\section*{Pump-out stroke from thermal warpage}

\subsection*{Problem}

A liquid gallium alloy fills a circular joint of radius $R$ between a chip and a copper lid. The lid warps, and the relative curvature of the two faces changes by $C$ while the gap at the centre stays fixed.

\begin{enumerate}
\item[(a)] Find the liquid volume displaced across the circle $r=R$.
\item[(b)] Find the new radius of the liquid edge in closed form.
\item[(c)] Show that, to first order in $C$, the edge moves by $CR^3/(8h)$, where $h$ is the initial edge gap. Find the next order.
\item[(d)] Find $C$ for a free lid whose lower face is hotter than its upper face and which then becomes isothermal.
\item[(e)] Evaluate the stroke for the stated copper lid.
\end{enumerate}

\subsection*{Premises and sign convention}

\begin{enumerate}
\item The gap is axisymmetric and its slopes are small. The relative curvature is the second radial derivative of the gap, and it is uniform over the joint.
\item The liquid has a fixed volume. It fills a full disc before and after the warpage, without voids.
\item The free surface of the liquid is modelled as a vertical cylindrical wall, so the volume of a curved meniscus is left out.
\item Both solid faces extend beyond the final liquid edge.
\item The centre gap $h_0>0$ is the same in both states.
\end{enumerate}

Let $K$ be the initial relative curvature. The initial and final gaps are
\begin{equation}
g_1(r)=h_0+\frac{K r^2}{2},\qquad
g_2(r)=h_0+\frac{(K-C)r^2}{2}.
\label{eq:gaps}
\end{equation}
Positive $C$ therefore lowers the lid at the edge relative to its centre and drives liquid outwards. The initial edge gap is
\begin{equation}
h=g_1(R)=h_0+\frac{KR^2}{2}>0 .
\label{eq:edge}
\end{equation}

\subsection*{Solution to (a): displaced volume}

At radius $r$ the gap shrinks by $g_1-g_2=Cr^2/2$. A ring of width $dr$ has area $2\pi r\,dr$, so the space inside $r=R$ shrinks by
\begin{equation}
\Delta V=\int_0^R 2\pi r\,\frac{Cr^2}{2}\,dr
=\pi C\int_0^R r^3\,dr=\frac{\pi C R^4}{4}.
\label{eq:dv}
\end{equation}
This space was full of liquid and, for positive $C$, remains full. Since the liquid volume is fixed, $\Delta V$ crosses the circle $r=R$. For negative $C$ the same expression, with its sign, is the volume by which the space inside $R$ grows.

\subsection*{Solution to (b): new edge radius}

Let the new edge lie at $R+\delta$, and define
\begin{equation}
y=\frac{(R+\delta)^2}{R^2}-1,\qquad
\epsilon=\frac{CR^2}{2h},\qquad
\kappa=\frac{KR^2}{2h}.
\label{eq:defs}
\end{equation}
Here $\epsilon$ is the drop of the lid at $r=R$ divided by the initial edge gap. From \eqref{eq:edge}, $h_0/h=1-\kappa$, and $h_0>0$ requires $\kappa<1$.

Equal liquid volumes before and after the change require
\begin{equation}
\pi h_0R^2(1+y)+\frac{\pi(K-C)R^4}{4}(1+y)^2
=\pi h_0R^2+\frac{\pi K R^4}{4}.
\label{eq:balance}
\end{equation}
Division by $\pi hR^2$ gives
\begin{equation}
(1-\kappa)(1+y)+\frac{\kappa-\epsilon}{2}(1+y)^2
=(1-\kappa)+\frac{\kappa}{2}.
\end{equation}
Expanding the square and collecting powers of $y$ leaves
\begin{equation}
(1-\epsilon)\,y+\frac{\kappa-\epsilon}{2}\,y^2=\frac{\epsilon}{2}.
\label{eq:quad}
\end{equation}
The discriminant of this quadratic is
\begin{equation}
D=(1-\epsilon)^2+\epsilon(\kappa-\epsilon)=1-(2-\kappa)\epsilon .
\end{equation}
Take $\epsilon<1/(2-\kappa)$, so that $D>0$. Because $\kappa<1$, this condition also gives $\epsilon<1$.

The final gap at the new edge selects the root. From \eqref{eq:gaps} and \eqref{eq:defs},
\begin{equation}
\frac{g_2(R+\delta)}{h}=1-\epsilon+(\kappa-\epsilon)y .
\label{eq:newgap}
\end{equation}
The right side is the derivative of the left side of \eqref{eq:quad} with respect to $y$. At the two roots of a quadratic this derivative equals $+\sqrt D$ and $-\sqrt D$. A positive gap requires the first, which gives
\begin{equation}
y=\frac{\epsilon}{1-\epsilon+\sqrt{1-(2-\kappa)\epsilon}},
\qquad
\delta=R\left(\sqrt{1+y}-1\right).
\label{eq:closed}
\end{equation}
This form also covers $\kappa=\epsilon$, where \eqref{eq:quad} is linear. The denominator is positive. For negative $\epsilon$ it exceeds $|\epsilon|$, so $y>-1$ and the new radius is real.

The gap $g_2$ is linear in $r^2$. It is positive at the centre and at the new edge, hence positive everywhere between them, and the faces do not touch inside the liquid.

\subsection*{Solution to (c): small changes}

Hold $R$, $h$ and $\kappa$ fixed and expand in $\epsilon$. Insert $y=a_1\epsilon+a_2\epsilon^2+\dots$ into \eqref{eq:quad}. The first and second orders give
\begin{equation}
a_1=\frac12,\qquad
a_2-a_1+\frac{\kappa a_1^2}{2}=0
\quad\Rightarrow\quad
a_2=\frac12-\frac{\kappa}{8}.
\end{equation}
With $\sqrt{1+y}-1=y/2-y^2/8+\dots$, the displacement becomes
\begin{equation}
\frac{\delta}{R}=\frac{\epsilon}{4}
+\frac{7-2\kappa}{32}\,\epsilon^2+O(\epsilon^3).
\label{eq:series}
\end{equation}
Replacing $\epsilon$ in the first term by its definition yields
\begin{equation}
\boxed{\;\delta_1=\frac{R\epsilon}{4}=\frac{CR^3}{8h}\;}
\label{eq:result}
\end{equation}

The same result follows from a thin ring. To first order, the displaced volume occupies a ring of circumference $2\pi R$, height $h$ and width $\delta_1$:
\begin{equation}
2\pi R\,h\,\delta_1=\frac{\pi CR^4}{4}
\quad\Rightarrow\quad
\delta_1=\frac{CR^3}{8h}.
\end{equation}
The next order multiplies $\delta_1$ by a correction factor:
\begin{equation}
\delta=\delta_1\left[1+\frac{7-2\kappa}{8}\,\epsilon+O(\epsilon^2)\right].
\label{eq:second}
\end{equation}
Since $\kappa<1$, the coefficient of $\epsilon$ is positive. At this order, an outward stroke is therefore longer than $\delta_1$.

If the curvature change is reversed, the edge returns to $R$. The volume enclosed by $g_1$ grows with radius wherever the gap is positive, so one radius in that region matches the fixed liquid volume. Within these premises $\delta$ is a reversible stroke, with no net loss per cycle.

\subsection*{Solution to (d): curvature change of the lid}

Let the lid have thickness $t$ and isotropic linear expansion coefficient $\alpha$, constant over the temperatures involved. Measure $z$ upwards from its mid-plane. The lower face is hotter than the upper face by $\Delta T$, and the temperature is linear in $z$. Relative to the isothermal reference state, the temperature change is
\begin{equation}
\theta(z)=\theta_0-Gz,\qquad G=\frac{\Delta T}{t}.
\end{equation}
The lid is linearly elastic, its strains are small, and mechanical loads on it are left out. Consider the displacements
\begin{equation}
u_r=\alpha r(\theta_0-Gz),\qquad
u_z=\alpha\left(\theta_0z-\frac{Gz^2}{2}\right)+\frac{\alpha G r^2}{2}.
\label{eq:disp}
\end{equation}
Their strains are
\begin{equation}
\frac{\partial u_r}{\partial r}=\frac{u_r}{r}
=\frac{\partial u_z}{\partial z}=\alpha\theta,
\qquad
\frac{\partial u_r}{\partial z}+\frac{\partial u_z}{\partial r}
=-\alpha Gr+\alpha Gr=0 .
\end{equation}
The total strain equals the free thermal strain at every point, so the stress vanishes. Equilibrium and the load-free boundary conditions are satisfied, and the solution is unique up to a rigid motion. Axial symmetry excludes a tilt, and the fixed centre gap sets the vertical translation.

At the lower face, $z=-t/2$, the part of $u_z$ that depends on radius is $\alpha Gr^2/2$. The hot lid thus stands higher at its edge than at its centre. When it becomes isothermal, this curvature disappears, and
\begin{equation}
C=\alpha G=\frac{\alpha\,\Delta T}{t}.
\label{eq:C}
\end{equation}
The sign is positive: the edge of the lid descends and liquid moves outwards when the temperature difference vanishes.

\subsection*{Solution to (e): copper lid}

The chip is rigid and flat, and the isothermal lid is flat and parallel to it. The initial state is the hot one, with these conditions:

\begin{center}
\begin{tabular}{ll}
Temperature difference across the lid & $\Delta T=5$ K\\
Lid thickness & $t=2$ mm\\
Initial liquid radius & $R=10$ mm\\
Centre gap & $h_0=50$ $\mu$m\\
Radius of the facing surfaces & 12 mm
\end{tabular}
\end{center}

The compiled linear expansion of copper is $\alpha=16.5$ ppm/K at 293 K (Kaye and Laby Online, NPL). It is used as the constant $\alpha$ of the model. Equation \eqref{eq:C} gives
\begin{equation}
C=0.0413\ \mathrm{m^{-1}} .
\end{equation}
The lid edge at $r=R$ therefore descends by
\begin{equation}
\frac{CR^2}{2}=2.06\ \mu\mathrm{m}.
\end{equation}
The isothermal gap is uniform, so $K=C$ and $\kappa=\epsilon$. The initial edge gap and the relative drop are
\begin{equation}
h=h_0+\frac{CR^2}{2}=52.1\ \mu\mathrm{m},
\qquad \epsilon=0.0396.
\end{equation}
The displaced volume from \eqref{eq:dv} is
\begin{equation}
\Delta V=0.324\ \mathrm{mm^3},
\end{equation}
and the first-order stroke from \eqref{eq:result} is
\begin{equation}
\delta_1=\frac{CR^3}{8h}=99.0\ \mu\mathrm{m}.
\end{equation}

For the closed form, $\kappa=\epsilon$ reduces \eqref{eq:quad} to $(1-\epsilon)y=\epsilon/2$. Since $h(1-\epsilon)=h_0$, this means $y=CR^2/(4h_0)$, and
\begin{equation}
\delta=R\left(\sqrt{1+\frac{CR^2}{4h_0}}-1\right)
=103\ \mu\mathrm{m}.
\end{equation}
The ratio $\delta/\delta_1$ is 1.036, while the bracket in \eqref{eq:second}, cut after its term in $\epsilon$, gives 1.034. The final edge lies inside the facing surfaces, as premise 4 requires.

The centre gap $h_0$ is varied in the plot of the outward stroke, with $\Delta T=5$ K, $t=2$ mm and $R=10$ mm held fixed. The stroke grows steeply as the gap narrows. The first-order result then falls well below the closed form, and the second-order term recovers most of the difference.

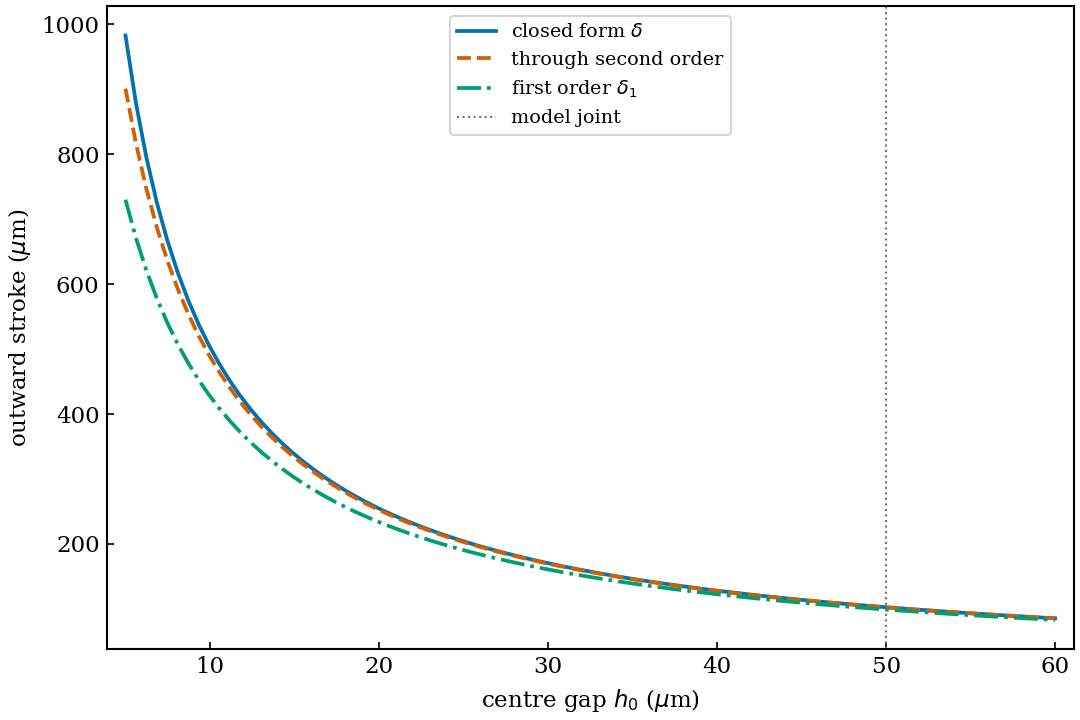

The volume balance confirms the stroke: in the final uniform gap, the ring between $R$ and $R+\delta$ has the volume
\begin{equation}
\pi h_0\left[(R+\delta)^2-R^2\right]=0.324\ \mathrm{mm^3},
\end{equation}
which equals $\Delta V$. For this model joint, the outward pump-out stroke on loss of the temperature difference is 103 $\mu$m.